STRESS OF BARE AND SCREENED EXACT EXCHANGE

Problem

An insulating crystal is described by plane-wave orbitals and a hybrid functional containing the exact (Fock) exchange energy E_x.

(a) Write E_x per cell as a sum in reciprocal space.
(b) Show that the stress follows from differentiating at fixed pair densities in reduced coordinates.
(c) Derive the exchange stress for a general spherically symmetric interaction.
(d) Specialise to the bare Coulomb interaction, including its singular term, and find the trace.
(e) Do the same for the erfc-screened interaction.
(f) Evaluate the exact-exchange stress of PBE0 for a rock-salt model of MgO, and find how it changes with screening and with a stretch along one axis.

Premises and conventions

P1. Hartree atomic units are used, so the Coulomb interaction is 1/r. The exchange interaction w(r) is spherically symmetric. Its kernel v = ∫ w(r) exp(−iq·r) d³r is therefore a function of q², and v′ means dv/d(q²). Parameters of w, such as a screening constant ω, do not change with strain.

P2. The columns of the matrix A are the lattice vectors, and Ω = det A > 0 is the cell volume. A position is r = As, where s holds the reduced coordinates. Reciprocal lattice vectors and Bloch vectors are

G = 2πA⁻ᵀg,   k = 2πA⁻ᵀκ,   (1)

where A⁻ᵀ is the inverse transpose, g is a triple of integers, and κ runs over a uniform mesh of N_k points that contains the origin. The orbitals are then periodic in a supercell of volume V = N_kΩ.

P3. The orbitals are

ψ_nk(r) = V^(−1/2) Σ_g c_nk(g) exp[2πi(κ + g)·s].   (2)

The mesh of κ and the set of g are held fixed under strain. Orthonormality refers to the ordinary scalar product, so for equal spin

Σ_g c*_mk(g) c_nk(g) = δ_mn.   (3)

The band label includes the spin. Occupations are 0 or 1 and do not change with strain. There are N_e electrons per cell.

P4. A homogeneous strain ε replaces A by (1 + ε)A and leaves the reduced coordinates of the nuclei fixed. Its nine components are treated as independent, with Cartesian indices a, b = 1, 2, 3. For the total energy per cell E_tot, stress and pressure are

σ^tot_ab = (1/Ω) dE_tot/dε_ab at ε = 0,   P^tot = −(1/3) tr σ^tot.   (4)

Positive stress is tension. The reference cell need not be in equilibrium. The symbols σ and P without a superscript denote the parts that come from E_x.

P5. The total energy is stationary with respect to the coefficients c under the constraints (3), and the stationary solution is differentiable in ε.

Solution

(a) The exchange energy in reciprocal space

For two occupied orbitals of equal spin define the pair density ρ(r) = ψ*_mk′(r) ψ_nk(r). The Fock energy per cell is

E_x = −(1/(2N_k)) Σ_(nk,mk′) ∫ d³r ∫ d³r′ ρ*(r) w(|r − r′|) ρ(r′).   (5)

The sum runs over ordered pairs of occupied orbitals of equal spin. The point r covers the supercell and r′ covers all space. The factor 1/2 removes the double counting of pairs, and 1/N_k converts from the supercell to one cell.

Inserting (2) and collecting terms with the same difference of integer triples gives

ρ(r) = (1/V) Σ_g M(g) exp(iq·r),   q = k − k′ + G,   (6)

M(g) = Σ_g′ c*_mk′(g′) c_nk(g′ + g).   (7)

The amplitude M carries the labels of the pair, which are suppressed. By (6) it equals the integral of ρ(r) exp(−iq·r) over the supercell.

In (5) the integral over r′ multiplies each plane wave exp(iq·r′) by v and turns it into exp(iq·r). The integral over r then gives V for equal wave vectors and zero for different ones. Each pair therefore contributes

∫∫ ρ* w ρ = (1/V) Σ_g v(q²) |M(g)|².

Because the mesh is uniform, the vectors q form the reciprocal lattice of the supercell. For given q and k there is one mesh point k′ and one G with k − k′ + G = q. All terms with the same q can thus be collected into a weight

S(q) = (1/N_k) Σ_k Σ_(n,m) |M(g)|² ≥ 0.   (8)

For any function K(q), define the linear functional

E_x[K] = −(1/2)(1/V) Σ_q K(q) S(q).   (9)

The exchange energy is E_x = E_x[v].

The weight at q = 0 is needed in part (d). There k′ = k and g = 0, and (7) reduces to the scalar product (3). Each occupied orbital contributes 1, so

S(0) = N_e.   (10)

(b) What is held fixed

Introduce multipliers Λ for the constraints and form

W(c, Λ, ε) = E_tot(c, ε) − Σ_k Σ_(m,n) Λ_mn,k [Σ_g c*_mk(g) c_nk(g) − δ_mn].

At the solution the bracket vanishes for every strain, so W = E_tot there. By the chain rule, dW/dε_ab consists of the explicit derivative, terms containing ∂W/∂c and ∂W/∂c*, and terms containing ∂W/∂Λ. The derivatives with respect to c and c* vanish by P5. Those with respect to Λ vanish because they are the constraints. The constraints (3) do not contain ε, so the explicit derivative of W is that of E_tot. Hence

dE_tot/dε_ab = ∂E_tot/∂ε_ab at fixed c.   (11)

The right side is a sum over the terms of the energy functional. We define the exchange stress as the term belonging to E_x:

Ωσ_ab = ∂E_x/∂ε_ab at fixed c and ε = 0.

Stationarity has been applied to the total energy. The exchange energy need not be stationary by itself, since its response to a change of c cancels against that of the other terms.

By (7), fixed c means fixed M(g). Equivalently, Vρ is a fixed function of s: the pair density moves with the cell and keeps its normalisation. It follows that S is unchanged at each value of the reduced vector κ − κ′ + g. The strain dependence of (9) thus resides in the prefactor 1/V and in the Cartesian vector q at which the kernel is evaluated.

(c) The stress for a general kernel

First consider the volume. Since det(1 + ε) = 1 + tr ε + O(ε²) and N_k is fixed,

∂V/∂ε_ab = δ_ab V,   ∂(1/V)/∂ε_ab = −δ_ab/V.   (12)

Next consider the wave vector. By (1), q = 2πA⁻ᵀ(κ − κ′ + g), so k, k′ and G transform in the same way and

q → (1 + ε)⁻ᵀq = q − εᵀq + O(ε²).

In components, q_b → q_b − Σ_a ε_ab q_a. Squaring gives q² → q² − 2 Σ_(a,b) q_a ε_ab q_b + O(ε²), and therefore

∂(q²)/∂ε_ab = −2q_a q_b,   ∂v/∂ε_ab = −2q_a q_b v′.   (13)

Now apply the product rule to (9), with S fixed:

∂E_x/∂ε_ab = −(1/2)(1/V) Σ_q [−δ_ab v − 2q_a q_b v′] S(q).

The first part of the bracket reproduces the energy. The second is the same functional with a different kernel. Hence

Ωσ_ab = −δ_ab E_x + E_x[−2q_a q_b v′].   (14)

This holds under P1–P5 if v is differentiable at every q in the sum. The tensor is symmetric in a and b, so an infinitesimal rotation, for which ε is antisymmetric, leaves the energy unchanged. The energy and the six independent stress components are sums over the same weights S(q), so no new pair densities are required for the stress.

Setting a = b and summing gives the trace,

Ω tr σ = −3E_x + E_x[−2q²v′].   (15)

(d) The bare Coulomb kernel

For w = 1/r the kernel is v = 4π/q². Then v′ = −4π/q⁴ and

−2q_a q_b v′ = 8πq_a q_b/q⁴ = 2v q_a q_b/q².   (16)

The singular term. At q = 0 the kernel diverges, while S(0) = N_e by (10). On a finite mesh this term has to be defined separately. Write E_reg for the sum (9) with q = 0 left out, choose a constant η > 0, and split the weight as

S(q) = [S(q) − N_e exp(−q²/(4η²))] + N_e exp(−q²/(4η²)).

The bracket vanishes at q = 0, and we sum it over the points q ≠ 0. Each point occupies a volume (2π)³/V, so in the limit of a dense mesh (1/V)Σ_q becomes ∫d³q/(2π)³. For the Gaussian part we use this integral, which is finite:

∫ d³q/(2π)³ (4π/q²) exp(−q²/(4η²)) = (2/π) ∫₀^∞ exp(−q²/(4η²)) dq = 2η/√π.

The two parts together give

E_reg + (N_e/2) [(4π/V) Σ_(q≠0) exp(−q²/(4η²))/q² − 2η/√π].

Two further terms, both of which vanish at fixed η as the supercell grows in all directions, complete the bracket to an Ewald sum. We adopt the completed form as the definition of the bare exchange energy on a finite mesh:

E_x = E_reg + N_e ξ/2,   (17)

ξ = (4π/V) Σ_(q≠0) exp(−q²/(4η²))/q² + Σ_(R≠0) erfc(ηR)/R − 2η/√π − π/(η²V).   (18)

Here R runs over the lattice vectors of the supercell. By Ewald's theorem, ξ is the potential at a unit point charge due to its periodic images and a neutralising background, and it is independent of η.

The derivative of ξ. Since η is arbitrary, it can be held fixed under strain. The first sum in (18) is differentiated with (12) and (13). In the second, R → (1 + ε)R gives ∂|R|/∂ε_ab = R_a R_b/R. The third term is constant, and the fourth follows from (12). The result is

∂ξ/∂ε_ab = (4π/V) Σ_(q≠0) [exp(−q²/(4η²))/q²] [−δ_ab + 2q_a q_b (1/q² + 1/(4η²))]
   − Σ_(R≠0) (R_a R_b/R²) [erfc(ηR)/R + (2η/√π) exp(−η²R²)]
   + δ_ab π/(η²V).   (19)

The stress. Formula (14) applies to E_reg, because the kernel is differentiable at each q ≠ 0. With (16) and (17),

Ωσ_ab = −(1/2)(1/V) Σ_(q≠0) (4π/q²) (2q_a q_b/q² − δ_ab) S(q) + (N_e/2) ∂ξ/∂ε_ab.   (20)

The trace. The tensor 2q_a q_b/q² − δ_ab has trace 2 − 3 = −1, so the sum in (20) contributes −E_reg. For the last term, multiply all lengths by λ and replace η by η/λ. Each of the four terms of (18) is then divided by λ. Since the choice of η is immaterial, ξ becomes ξ/λ. For this uniform dilation the derivative with respect to λ at λ = 1 is the trace of the strain derivative, so Σ_a ∂ξ/∂ε_aa = −ξ. Adding the two parts gives

Ω tr σ = −E_reg − N_e ξ/2 = −E_x,   P = E_x/(3Ω).   (21)

If the term N_e ξ/2 is kept in the energy but omitted from the stress, the pressure is in error by −(1/6) N_e ξ/Ω. The scaling just found shows that, for a supercell of fixed shape, ξ and its strain derivative are proportional to N_k^(−1/3).

The dense mesh. Suppose that S tends to a bounded function that decays fast enough for the energy integral to converge at large q. The Ewald terms vanish in the limit, and (20) becomes

Ωσ_ab = −(1/2) ∫ d³q/(2π)³ (4π/q²) (2q_a q_b/q² − δ_ab) S(q).   (22)

Every component of 2q_a q_b/q² − δ_ab lies between −1 and 1, and the factor q² in d³q cancels the 1/q² of the kernel. The integral therefore converges at the origin, and |Ωσ_ab| ≤ |E_x|. In this limit E_x is negative because v and S are non-negative, so the exchange pressure (21) is negative.

(e) The erfc-screened kernel

Now let w = erfc(ωr)/r = 1/r − erf(ωr)/r with ω > 0. To transform the second term, write

erf(ωr)/r = (2/√π) ∫₀^ω exp(−u²r²) du.

The Gaussian has the transform (π^(3/2)/u³) exp(−q²/(4u²)). The derivative of exp(−q²/(4u²)) with respect to u is q²/(2u³) times the same exponential, so the integral over u gives (4π/q²) exp(−q²/(4ω²)). With the abbreviation τ = q²/(4ω²),

v = (4π/q²) [1 − exp(−τ)].   (23)

Using dτ/d(q²) = τ/q², we find

v′ = −(4π/q⁴) [1 − exp(−τ)] + (4π/q⁴) τ exp(−τ),

and hence

−2q_a q_b v′ = (8πq_a q_b/q⁴) [1 − (1 + τ) exp(−τ)].   (24)

For small q, expansion of the exponential gives v = π/ω² − πq²/(8ω⁴) + O(q⁴). The kernel is thus finite and differentiable at q = 0, and (14) applies to the whole sum with no separate definition of that term. The stress kernel (24) behaves as πq_a q_b/(4ω⁴) and vanishes at the origin. The point q = 0 therefore enters the stress through −δ_ab E_x, with v(0) = π/ω², and drops out of the second term:

Ωσ_ab = −δ_ab E_x − (1/2)(1/V) Σ_(q≠0) (8πq_a q_b/q⁴) [1 − (1 + τ) exp(−τ)] S(q).   (25)

The trace. Summing (24) over a = b and using τ/q² = 1/(4ω²) gives

−2q²v′ = 2v − (2π/ω²) exp(−τ).

On the other hand, ω ∂τ/∂ω = −2τ, so differentiating (23) at fixed q gives

ω ∂v/∂ω = −(2π/ω²) exp(−τ).   (26)

Comparison shows that −2q²v′ = 2v + ω ∂v/∂ω, and this also holds at q = 0, where both sides vanish. Insert it in (15). The functional (9) is linear in the kernel, so E_x[ω ∂v/∂ω] = ω ∂E_x/∂ω, where the derivative is taken at fixed orbitals. The result is

Ω tr σ = −E_x + ω ∂E_x/∂ω,   P = (E_x − ω ∂E_x/∂ω)/(3Ω).   (27)

By (9) and (26),

ω ∂E_x/∂ω = (π/(ω²V)) Σ_q exp(−τ) S(q) > 0.

The kernel (23) is positive, so −E_x is positive too. Both terms in the trace have the same sign, and the screened exchange pressure is negative.

A check by scaling. Multiply all lengths by λ at fixed c. Then V → λ³V and q → q/λ. From (23), the kernel at wave vector q/λ and screening constant ω equals λ² times the kernel at q and λω. Therefore

E_x(λ, ω) = (1/λ) E_x(1, λω).

Differentiating at λ = 1 gives −E_x + ω ∂E_x/∂ω, in agreement with (27). The additional term arises because the screening length 1/ω stays fixed while the crystal expands.

(f) Numerical illustration: PBE0 for a model of MgO

The PBE0 functional is defined by

E_xc = αE_x + (1 − α)E_x^PBE + E_c^PBE,   α = 1/4,

with the bare kernel in E_x. By (11) the contributions of the terms add, so exact exchange contributes ασ_ab to the stress and αP to the pressure.

The model. Take the rock-salt structure with an assumed cube edge L = 4.2 Å. The primitive cell has the volume Ω = L³/4 = 18.52 Å³. Assume N_e = 8 electrons per cell, which doubly occupy one s and three p orbitals on the oxygen site:

φ_0 = (πℓ²)^(−3/4) exp(−r²/(2ℓ²)),   φ_a = √2 (r_a/ℓ) φ_0,

with an assumed width ℓ = 0.5 Å. As a further premise of the model, products of orbitals on different sites are set to zero. The plane-wave set is complete and the mesh is dense. We evaluate the strain derivative (14) for these prescribed orbitals, and the resulting energies and stresses are those of the model.

The weight S. Form the Bloch sums ψ_nk = N_k^(−1/2) Σ_T exp(ik·T) φ_n(r − T) over the lattice vectors T in the supercell. The pair density then contains N_k same-site terms, each with the factor 1/N_k. In the Fourier integral each has the phase exp(−iG·T) = 1, so

M_mn(q) = ∫ φ_m(r) φ_n(r) exp(−iq·r) d³r.

The sum of |M_mn|² over a filled s and p shell is invariant under rotations, so q may be placed along axis 3. Put y = qℓ/√2. The transform of φ_0² is exp(−q²ℓ²/4), and each factor r_3 in the integrand acts on it as i d/dq. The non-zero amplitudes are

M_00 = M_11 = M_22 = exp(−y²/2),
M_03 = M_30 = −iy exp(−y²/2),
M_33 = (1 − y²) exp(−y²/2).

With a factor 2 for spin,

S = 2[3 + 2y² + (1 − y²)²] exp(−y²) = 2(4 + y⁴) exp(−y²).   (28)

This gives S(0) = 8, as (10) requires. Since S is isotropic, q_a q_b may be replaced in the stress integrals by its angular average q²δ_ab/3. The stress of the cubic model is therefore σ_ab = −Pδ_ab for either kernel.

Bare exchange. We need the Gaussian integral

∫₀^∞ (4 + y⁴) exp(−y²/t²) dy = √π (2t + 3t⁵/8),   t > 0.   (29)

Call the bare exchange energy of the cubic model E_0. With d³q = 4πq² dq, dq = (√2/ℓ) dy and t = 1,

E_0 = −(1/π) ∫₀^∞ S dq = −(19/4)J,   J = √(2/π)/ℓ.   (30)

Restoring units by the factor e²/(4πε₀) gives J = 22.98 eV and E_0 = -109.15 eV. By (21), the exact-exchange contribution to the PBE0 pressure is

αP = αE_0/(3Ω) = -78.7 GPa.

Each diagonal component of ασ is a tension of 78.7 GPa, which the other terms of the energy must cancel if the total stress is to vanish. The compiled elastic constants of MgO, C11 = 306 GPa and C12 = 95 GPa (Råsander 2015), give the cubic bulk modulus B = (C11 + 2C12)/3 = 165 GPa. On this scale the model's exchange tension is 0.48 B.

Screened exchange. Keep the orbitals and the fraction α, and use the kernel (23) with an assumed ω = 0.2 Å⁻¹. Here τ = y²/(2ω²ℓ²), so exp(−τ) exp(−y²) = exp(−y²/t²) with

t² = 2ω²ℓ²/(1 + 2ω²ℓ²),   ω dt/dω = t(1 − t²).

Applying (29) to the two terms of the kernel gives

E_x = −J (19/4 − 4t − 3t⁵/4),
ω ∂E_x/∂ω = J (4 + 15t⁴/4) t (1 − t²).

Substitution in (27) yields

Ω tr σ = J (19/4 − 4t³ + 3t⁵ − 15t⁷/4).   (31)

The terms linear in t have cancelled. For small ωℓ, screening changes the model's energy at first order in ωℓ and its pressure at third order. With t = 0.1400 the values are

E_x = -96.28 eV,
ω ∂E_x/∂ω = 12.62 eV,
Ω tr σ = 108.90 eV,
αP = -78.5 GPa.

Screening reduces the magnitude of the energy by 11.8 % and that of the pressure by 0.23 %. Applying the bare relation (21) to the screened energy would give the incorrect value -69.4 GPa.

The plot below shows the model's screened exchange energy and pressure against ω at fixed ℓ = 0.5 Å, divided by their bare values E_0 and P_0 = E_0/(3Ω). The energy ratio falls linearly from the start, whereas the pressure ratio changes only at third order and is still close to 1 at the assumed ω = 0.2 Å⁻¹. The bare relation (21) would make the two curves coincide, so the gap between them is the contribution of ω ∂E_x/∂ω in (27).

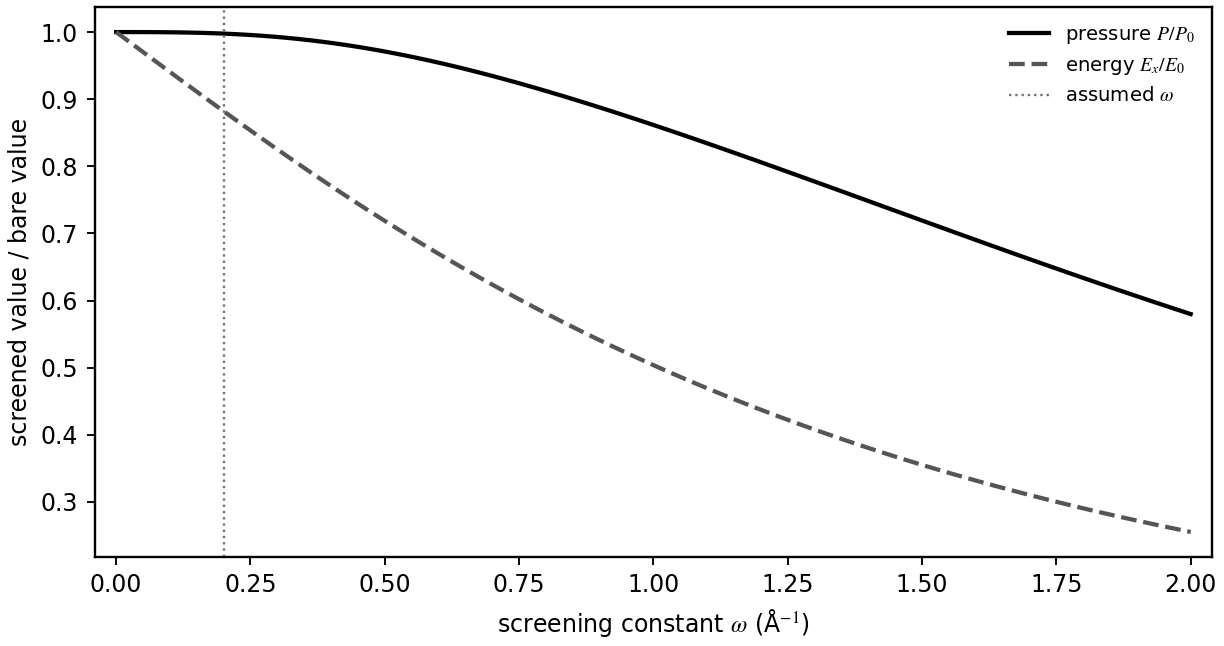

Stretch along one axis. Return to the bare kernel and stretch the cell by a factor λ > 1 along axis 3, with the orbitals fixed in reduced coordinates. The cell volume is now λΩ. A wave vector p of the cubic model becomes q = (p_1, p_2, p_3/λ), so d³q = d³p/λ, and S keeps its value at p. Let μ be the cosine of the angle between p and axis 3. Then

q² = p²D,   D = 1 − γ²μ²,   γ² = 1 − 1/λ²,   q_3²/q² = μ²/(λ²D).

The radial integral over p is the same as in (30), and the angular integral remains:

E_x = (E_0/λ) ∫₀¹ dμ/D = E_0 artanh(γ)/(λγ) = E_0 f,
f = arcosh(λ)/√(λ² − 1).   (32)

The tensor formula (22), applied to the stretched cell, gives

λΩσ_33 = (E_0/λ) ∫₀¹ [2μ²/(λ²D²) − 1/D] dμ.

To evaluate it, integrate the identity d(μ/D)/dμ = 1/D + 2γ²μ²/D² from 0 to 1. The left side gives λ², and the first term on the right gives λf by (32). Since λ²γ² = λ² − 1, the integral of 2μ²/(λ²D²) is (λ² − λf)/(λ² − 1). Hence

λΩσ_33 = E_0 [(λ − f)/(λ² − 1) − f] = E_0 λ(1 − λf)/(λ² − 1).   (33)

This can be checked against the energy. A further strain ε_33 changes λ to λ(1 + ε_33), so λΩσ_33 must equal λ dE_x/dλ. Differentiating (32) gives df/dλ = (1 − λf)/(λ² − 1), which reproduces (33).

Symmetry about axis 3 makes the off-diagonal components vanish and gives σ_11 = σ_22. The trace rule (21) then fixes the remaining components:

λΩσ_11 = λΩσ_22 = −(E_0 f + λΩσ_33)/2.

For λ = 1.05, we have f = 0.98366 and E_x = -107.36 eV. The exact-exchange contributions to the PBE0 stress of the stretched model are

ασ_33 = 75.63 GPa,   ασ_11 = ασ_22 = 72.75 GPa.

The term −δ_ab E_x in (14) is isotropic, so the difference α(σ_33 − σ_11) = 2.88 GPa comes from the kernel term E_x[−2q_a q_b v′].